Appendix: Response of germanium growth in a circular oxide window to changed conditions

A.1 The question

Germanium is deposited in an isolated circular hole of radius a = 50 nm in an oxide mask. The adatom diffusion length on the mask is assumed to be L = 200 nm. A large unmasked germanium surface under the same supply grows at G₀ = 0.05 nm/s. Adatoms that land on the oxide can migrate into the hole, so the hole grows at a larger rate G.

One condition is now changed at a time, starting from this reference state each time:

(a) the supply is doubled everywhere;
(b) the supply to the mask is halved, while that to the window is kept;
(c) the window radius is doubled;
(d) the adatom lifetime on the mask is cut to a quarter;
(e) the temperature is raised by 50 K;
(f) the window edge absorbs at a finite rate instead of perfectly;
(g) the window is given neighbours instead of standing alone.

In which direction does G/G₀ move, and by how much?

A.2 Premises and the reference result

The hole is treated as a disc in the plane of the mask. Let F be the supply, counted as adatoms per area and time and equal on mask and window. Every adatom that reaches the window is incorporated, and so is every adatom on the unmasked surface. With Ω the volume per incorporated atom, this gives G₀ = FΩ. The rate G is the average over the window area.

On the mask, adatoms have areal density n, diffusion coefficient D and mean lifetime τ before desorption. Both D and τ are independent of n, and no nuclei form on the mask. In the steady state, with r the distance from the window centre,

D (n″ + n′/r) − n/τ + F = 0 for r > a,

where a prime means d/dr. The edge is perfectly absorbing, so n(a) = 0. Far from the window n stays bounded and tends to Fτ. With L = √(Dτ) and K₀, K₁ the modified Bessel functions of the second kind, the solution is

n(r) = Fτ [1 − K₀(r/L)/K₀(a/L)].

Since K₀′ = −K₁, the inward current per length of edge is

D n′(a) = (DFτ/L) K₁(a/L)/K₀(a/L) = F L K₁(a/L)/K₀(a/L).

Multiplication by the perimeter 2πa gives the number of atoms that enter from the mask per unit time. Division by the direct supply πa²F gives the excess E:

G/G₀ = 1 + E, E = (2L/a) K₁(a/L)/K₀(a/L).

In the reference state a/L = 0.250, so E = 19.4 and G/G₀ = 20.4. The window grows at G = 1.02 nm/s. It takes in as many atoms as fall on a disc of radius a√(1 + E) = 226 nm.

A.3 Bounds for use before any calculation

The excess depends on a and L through x = a/L alone. Write q(x) = K₁(x)/K₀(x), so that E = 2q/x. The local exponent of the response is defined as

s = −d ln E/d ln x.

The derivatives K₀′ = −K₁ and K₁′ = −K₀ − K₁/x give dq/dx = q² − 1 − q/x. Hence

s = 1 − (x/q) dq/dx = 2 − x (q − 1/q).

The integral representation

K_ν(x) = ∫₀^∞ exp(−x cosh t) cosh(νt) dt

fixes the range of s. It shows that q is the mean of cosh t under the positive weight exp(−x cosh t). Two consequences follow.

First, cosh t exceeds 1 for every t > 0, so q > 1 and therefore s < 2.

Second, differentiation with respect to x gives dq/dx = −V, where V is the variance of cosh t under the same weight. The variance is positive, so q falls with x and s > 1.

Thus 1 < s < 2 for every x > 0. Integration over ln x turns this into a rule for finite changes: if a/L is multiplied by m > 1, the excess E falls by a factor between m and m².

In the reference state s = 1.50. To first order, a radius larger by one percent lowers E by 1.50 percent. It lowers G/G₀ by s E/(1 + E) = 1.42 percent, because the direct supply contributes the constant term 1.

A.4 Supply doubled everywhere

Reasoning. The diffusion equation is linear in n and F. Doubling F doubles n at every point, and with it the current through the edge. The direct supply to the window doubles as well. The ratio G/G₀ must stay where it is, while G itself doubles.

Calculation. G/G₀ remains 20.4. The reference rate G₀ rises to 0.100 nm/s and G rises to 2.04 nm/s.

A.5 Supply to the mask halved

Reasoning. The current from the mask is proportional to the supply on the mask, whereas the direct supply keeps its value. The excess is halved and the term 1 is not. The ratio G/G₀ must therefore fall by a factor smaller than 2.

Calculation. With G₀ still defined by the supply to the window, G/G₀ = 1 + E/2 = 10.7. The fall is by a factor of 1.91.

A.6 Window radius doubled

Reasoning. A wider window has a longer edge, but its area grows faster than its perimeter. Here m = 2, so E falls by a factor between 2 and 4.

The number of atoms gathered from the mask moves the other way. It is proportional to a²E, whose exponent in a is 2 − s, a number between 0 and 1. The wider window gathers more atoms from the mask, by a factor between 1 and 2, and spreads them over four times the area.

Calculation. At a = 100 nm the excess is E = 7.17, lower by a factor of 2.71. The ratio becomes G/G₀ = 8.17. The atoms gathered from the mask increase by a factor of 1.47. The total volume deposited per window and time increases by a factor of 1.60.

A.7 Adatom lifetime on the mask cut to a quarter

Reasoning. With D kept, L = √(Dτ) is halved. Adatoms are collected from a smaller surrounding area, so E falls. The ratio a/L doubles, as it did when the radius was doubled. The result must be the same value of G/G₀, since E depends on a/L alone.

The two changes differ in the volume deposited per window. The window area is now unchanged, so this volume falls in proportion to G/G₀.

Calculation. With L = 100 nm, E = 7.17 and G/G₀ = 8.17. The volume deposited per window and time is 0.399 of its reference value.

The same argument covers a change of mobility. A diffusion coefficient cut to a quarter at fixed τ also halves L and gives the same G/G₀.

A.8 Temperature raised

Let the reference temperature be T₁ = 800 K, and let F be held fixed. Both D and 1/τ are taken as thermally activated with temperature-independent prefactors. The activation energy of desorption exceeds that of diffusion by an assumed Δ = 0.8 eV. Then

L(T) = L(T₁) exp[(Δ/2k)(1/T − 1/T₁)],

where k is the Boltzmann constant.

Reasoning. Heating makes adatoms hop more often, which by itself would lengthen L. It also makes them desorb sooner, and the larger activation energy belongs to desorption. The product Dτ therefore falls, L shortens and E falls. If L shrinks by a factor m, E falls by a factor between m and m². The rate G₀ = FΩ stays fixed, because every adatom on germanium is still incorporated and Ω is held constant.

The sign rests on the sign of Δ. If diffusion had the larger activation energy, heating would lengthen L and raise G/G₀.

Calculation. At 850 K the diffusion length is 142 nm, shorter by a factor of 1.41. The bounds on the fall of E are therefore 1.41 and 1.98. The full expression gives E = 11.8, a fall by a factor of 1.65, and G/G₀ = 12.8.

For small changes of temperature, the chain rule gives

d ln E/dT = −s Δ/(2kT²).

At the reference temperature this is a decrease of E by 1.08 percent per kelvin.

A.9 Edge with a finite rate of absorption

Let the edge now absorb at a rate κ n(a) per length, with no return from the window to the mask. The condition n(a) = 0 is replaced by

D n′(a) = κ n(a).

The length Λ = D/κ measures the hindrance at the edge, and Λ = 0 restores perfect absorption. The new value is an assumed Λ = 20 nm.

Reasoning. A hindered edge needs a positive density n(a) to drive atoms through it. This reduces the density difference between the far mask and the edge, so the current falls and E with it.

To find the size, write n = Fτ[1 − B K₀(r/L)]. The edge condition gives

B = 1/[K₀(a/L) + (Λ/L) K₁(a/L)].

The new excess E_Λ therefore obeys

E/E_Λ = 1 + (Λ/L) q(a/L).

The bounds of A.3 limit q. From q > 1 comes the lower limit, and from s > 1 comes q < 1/q + 1/x < 1 + 1/x. Hence

1 + Λ/L < E/E_Λ < 1 + Λ/L + Λ/a.

For the present lengths, E must fall by a factor between 1.10 and 1.50.

Calculation. Division of the relation for E/E_Λ by E = 2q/x puts it into the form of two resistances in series:

1/E_Λ = 1/E + aΛ/(2L²).

The first term is the resistance of diffusion on the mask, the second that of the edge. The result is E_Λ = 15.6, a fall by a factor of 1.24, and G/G₀ = 16.6.

A.10 Window with neighbours

Let the window be one of many equal windows. In the model, each lies at the centre of a circular cell of radius b = 200 nm, and no adatoms cross the cell boundary on balance, so n′(b) = 0. The edge is again perfectly absorbing.

Reasoning. The cell boundary cuts off the supply from farther out, which the neighbours now take. The excess should fall. Conservation of atoms also sets a ceiling: the window can gather from the mask no more than what lands on the mask within its cell. Hence

E_b < (b² − a²)/a² = 15.

This ceiling lies below the reference excess of 19.4, so a fall is certain before the diffusion problem is solved.

Calculation. Let x = a/L and β = b/L, and let I₀, I₁ be the modified Bessel functions of the first kind. The density that vanishes at a and has zero slope at b is

n(r) = Fτ {1 − [K₀(r/L) I₁(β) + I₀(r/L) K₁(β)]/N},
N = K₀(x) I₁(β) + I₀(x) K₁(β).

Its slope at the edge gives

E_b = (2/x) [K₁(x) I₁(β) − I₁(x) K₁(β)]/N.

Compared with the isolated window, the bracket is smaller than K₁(x) I₁(β) and N is larger than K₀(x) I₁(β). Thus E_b < E for every finite b > a, which confirms the sign for any cell size.

For the present cell E_b = 11.0 and G/G₀ = 12.0. The window gathers a fraction 0.735 of the atoms that land on the mask in its cell. The remainder desorbs.

The calculation for a window with neighbours is extended here to other cell radii b, with a = 50 nm, L = 200 nm and a perfectly absorbing edge held fixed. In small cells E_b runs close to the ceiling set by conservation of atoms, and in large cells it levels off at the excess E of the isolated window. It stays below both limits throughout.

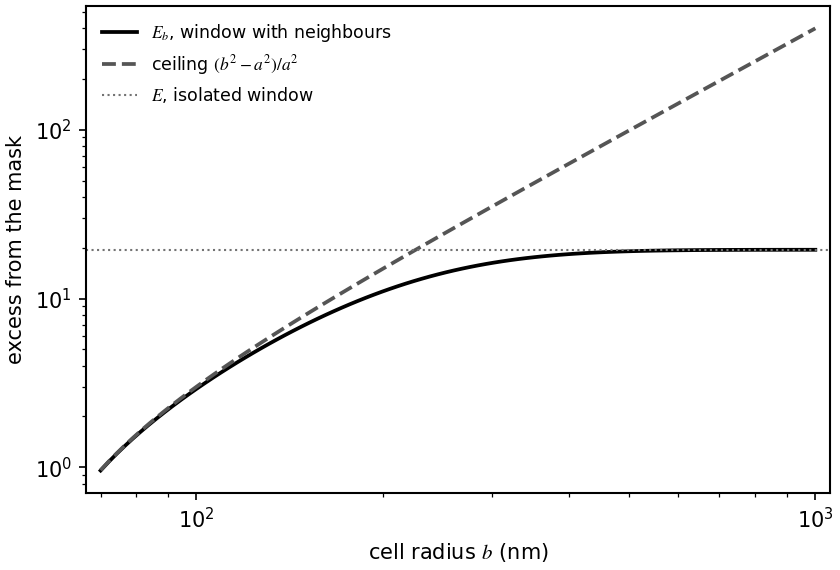

A.11 Answers in brief

Reference state: G/G₀ = 20.4.
(a) Supply doubled everywhere: unchanged, 20.4; G doubles.
(b) Supply to the mask halved: falls to 10.7.
(c) Radius doubled: falls to 8.17; the volume per window rises.
(d) Mask lifetime cut to a quarter: falls to 8.17; the volume per window falls.
(e) Temperature raised by 50 K: falls to 12.8.
(f) Edge hindered, Λ = 20 nm: falls to 16.6.
(g) Neighbours, cell radius 200 nm: falls to 12.0.

These values belong to the model with its assumed L, Δ and Λ. The signs in (a) to (d), (f) and (g) follow from the stated premises for any positive a and L, and the sign in (e) requires Δ > 0 in addition.